# Relaxation by fixed paramagnetic centres: limits and scaling

## 1. Find the rate due to one centre

A nucleus lies at distance $r$ from a centre of spin $S$, at angle $\theta$ to the static field; $u=\cos\theta$, and $\langle\cdot\rangle$ averages over directions. The model keeps the component $S_z$ alone, unpolarised, with correlation function $\sigma^2e^{-|t|/\tau}$ and $\sigma^2=S(S+1)/3$. With gyromagnetic ratios $\gamma_I,\gamma_S$ and $\kappa=(\mu_0/4\pi)\gamma_I\gamma_S\hbar$, the dipolar coupling is

$$H/\hbar=\frac{\kappa}{r^3}S_z\left[(1-3u^2)I_z-3\sin\theta\cos\theta\,I_x\right].$$

By the golden rule, a fluctuating field of rms angular frequency $h$, perpendicular to an axis of precession at $\omega$, gives the rate $W=h^2j(\omega)$, where $j(\omega)=\tau/(1+\omega^2\tau^2)$, provided $h\tau\ll1$ and $W\ll\omega$. Thus $W=C/r^6$. In the laboratory frame, at Larmor frequency $\omega_I$,

$$C_{\rm lab}=9\sigma^2\kappa^2u^2(1-u^2)j(\omega_I),\qquad\langle C_{\rm lab}\rangle=\tfrac25\kappa^2S(S+1)\frac{\tau}{1+\omega_I^2\tau^2}.$$

In the rotating frame, lock the spins along an effective field tilted by $\Theta$, with frequency $\omega_e\ll\omega_I$ far above the internuclear couplings. To first order these couplings carry the factor $(3\cos^2\Theta-1)/2$, which vanishes at the magic angle; we set spin diffusion to zero.

The $I_z$ term has mean-square fraction $\sin^2\Theta$ perpendicular to the effective field. The $I_x$ term, rotating at about $\omega_I$, has $(1+\cos^2\Theta)/2$. Both fractions equal $2/3$ at the magic angle, so

$$C=Kf(u),\qquad K=\tfrac23\sigma^2\kappa^2j(\omega_e),$$

$$f=(1-3u^2)^2+9\epsilon u^2(1-u^2),\qquad\epsilon=j(\omega_I)/j(\omega_e),$$

and $\langle C\rangle=K(4+6\epsilon)/5$.

## 2. Obtain the decay law in dimension d

Let independent centres be Poisson-distributed, with density $N$, in a $d$-dimensional space containing the nucleus. Their rates add. The configurational mean $F$ of $e^{-t\sum W}$ describes the decay of a uniform initial polarisation; after laboratory-frame saturation, $F=1-M/M_0$ with $M_0$ the equilibrium magnetisation. Poisson statistics give

$$-\ln F=N\int d^dr\left(1-e^{-Ct/r^6}\right).$$

Since $Ct$ is a length to the sixth power and $\ln F$ is linear in $N$, dimensions require $\ln F\propto N(Ct)^{d/6}$. Substituting $y=Ct/r^6$ and integrating by parts gives, for $d<6$,

$$-\ln F=V_d\,\Gamma(1-d/6)\,N\langle C^{d/6}\rangle t^{d/6},$$

where $V_d$ is the volume of the unit ball. In three dimensions,

$$\boxed{F=\exp\left[-\tfrac43\pi^{3/2}N\langle\sqrt C\rangle\sqrt t\right]=e^{-\sqrt{t/T_s}}},\qquad\frac1{T_s}=\frac{16\pi^3}{9}N^2\langle\sqrt C\rangle^2.$$

Anisotropy enters through $\eta=\langle\sqrt C\rangle/\sqrt{\langle C\rangle}$. In the laboratory frame $\langle|\sin\theta\cos\theta|\rangle=1/3$, so $\eta=\sqrt{5/6}$.

## 3. Examine short and long times

Suppose nuclei within $r_c$ of a centre are unobserved. Define $n_c=4\pi Nr_c^3/3$ and $x=Ct/r_c^6$. Starting the radial integral at $r_c$ gives

$$-\ln F=n_c\langle\Phi(x)\rangle,\qquad\Phi=\sqrt{\pi x}\,\operatorname{erf}\sqrt x-1+e^{-x}.$$

For small $x$, $\Phi\simeq x-x^2/6$; for large $x$, $\Phi\simeq\sqrt{\pi x}-1$. Hence

$$-\ln F\simeq\begin{cases}n_c\left[\dfrac{\langle C\rangle t}{r_c^6}-\dfrac{\langle C^2\rangle t^2}{6r_c^{12}}\right],&\text{short times},\\[2ex]\sqrt{t/T_s}-n_c,&\text{long times}.\end{cases}$$

The leading terms cross at $t_c=(\pi\eta^2n_c)^2T_s$. For $n_c\ll1$ most of the decay is stretched, with rate proportional to $N^2$. For $n_c\gg1$ the signal decays while $x$ is small, exponentially and with rate proportional to $N$.

## 4. Examine the correlation time

At the magic angle $1/T_s\propto N^2j(\omega_e)G^2$, with $G(\epsilon)=\int_0^1\sqrt f\,du$.

For $\omega_I\tau\ll1$, $\epsilon\simeq1-\omega_I^2\tau^2$. At $\epsilon=1$, $f=1+3u^2$, so

$$G(1)=1+\frac{\operatorname{arsinh}\sqrt3}{2\sqrt3},\qquad G'(1)=\int_0^1\frac{9u^2(1-u^2)}{2\sqrt{1+3u^2}}\,du.$$

These give $G(1)^2$ = 1.90 and $c_1=2G'(1)/G(1)$ = 0.597.

For $\epsilon\ll1$, near the node $u_0=1/\sqrt3$, $f\simeq12(u-u_0)^2+2\epsilon$. The excess of $\sqrt f$ over its $\epsilon=0$ value is $\epsilon/(2\sqrt3|u-u_0|)$ for $|u-u_0|\gg\sqrt\epsilon$. Integrating on both sides gives

$$G=\frac4{3\sqrt3}+\frac{\epsilon}{2\sqrt3}\ln\frac1\epsilon+O(\epsilon).$$

| Regime | $j(\omega_e)G^2$ with leading corrections |
|---|---|
| $\tau\ll1/\omega_I$ | $G(1)^2\tau\,[1-c_1\omega_I^2\tau^2]$ |
| $1/\omega_I\ll\tau\ll1/\omega_e$ | $\frac{16}{27}\tau\,[1-\omega_e^2\tau^2+\frac34\epsilon\ln(1/\epsilon)]$ |
| $\tau\gg1/\omega_e$ | $\frac{16}{27}(\omega_e^2\tau)^{-1}[1-(\omega_e\tau)^{-2}+\frac34\epsilon\ln(1/\epsilon)]$ |

The crossovers lie at $\omega_I\tau=1$ and $\omega_e\tau=1$. For $\epsilon\to0$ the latter is the maximum of the rate.

## 5. Locate the crossover to diffusion

A residual diffusion coefficient $D$ adds the length $\sqrt{Dt}$. It overtakes the relaxed radius $(\langle C\rangle t)^{1/6}$ at $t_D=\langle C\rangle^{1/2}D^{-3/2}$. By this scaling criterion, $t_D\gg T_s$ requires $D\ll D_*=(\langle C\rangle/T_s^2)^{1/3}$.

## 6. Evaluate for a model of CaF₂:Mn

The compiled lattice constant is $a$ = 5.466 Å (Råsander 2015). With Mn on 0.01% of the four cation sites per cubic cell, $N$ = 2.45 × 10¹⁸ cm⁻³. Take a static field of 1 T and $\omega_e/2\pi$ = 100 kHz.

Assume $S$ = 2.5, $\gamma_S=g\mu_B/\hbar$ with $g$ = 2, $\gamma_I/2\pi$ = 40 MHz/T for fluorine, $\tau$ = 100 ns and $r_c$ = 1.5 nm. The results belong to this model.

| Quantity | Value |
|---|---|
| $\omega_I\tau$ | 25.1 |
| $\omega_e\tau$ | 0.0628 |
| $\epsilon$ | 0.00159 |
| $\langle C_{\rm lab}\rangle$ | 120 nm⁶/s |
| $\langle C\rangle$, magic angle | 3.38 × 10⁴ nm⁶/s |
| $\eta$, magic angle | 0.864 |
| $n_c$ | 0.0346 |
| $T_s$ | 120 ms |
| $t_c$ | 0.791 ms |
| $D_*$ | 133 nm²/s |

For a centre at $r_c$ the largest values of $h\tau$ and $W/\omega_e$ are 0.047 and 0.024, both below a tenth, as part 1 needs. The system lies in the middle regime of part 4, whose formula reproduces $T_s$ within one per cent. Since $t_c/T_s$ = 0.0066, most of the decay is stretched. At $t=T_s$ the integral of part 3 gives $F$ = 0.381, and its long-time form gives $e^{n_c-1}$ = 0.381.

The slope of $-\ln F$ against $t$, on logarithmic axes, falls from 1 to 1/2 around $t_c$ = 0.791 ms, where the two leading terms of part 3 cross. The figure compares these terms with the full integral at the magic angle, for $\tau$ = 100 ns, $r_c$ = 1.5 nm and $n_c$ = 0.0346. The full result lies below both, and by $T_s$ = 120 ms it is close to the stretched law $\sqrt{t/T_s}$.

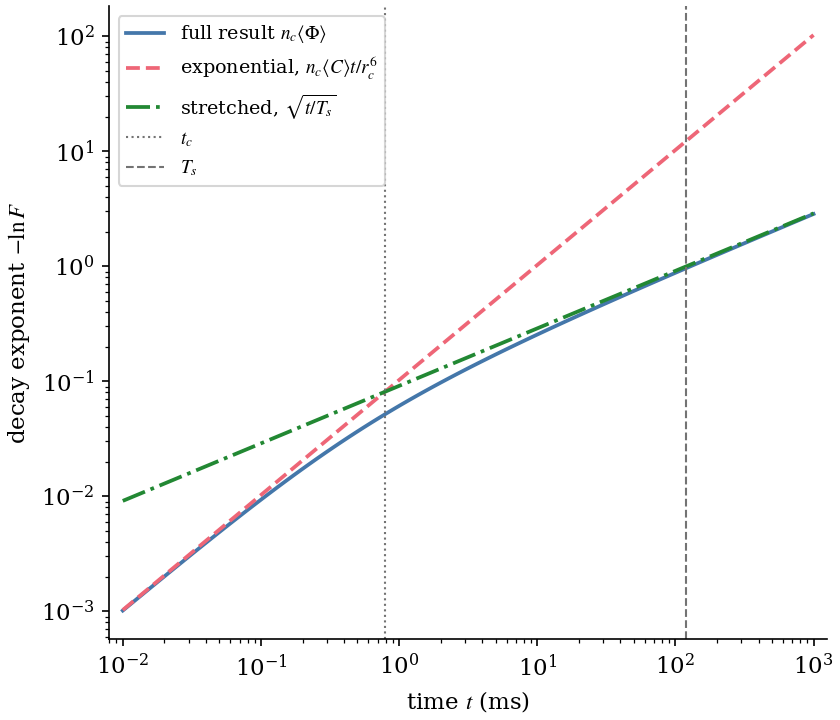

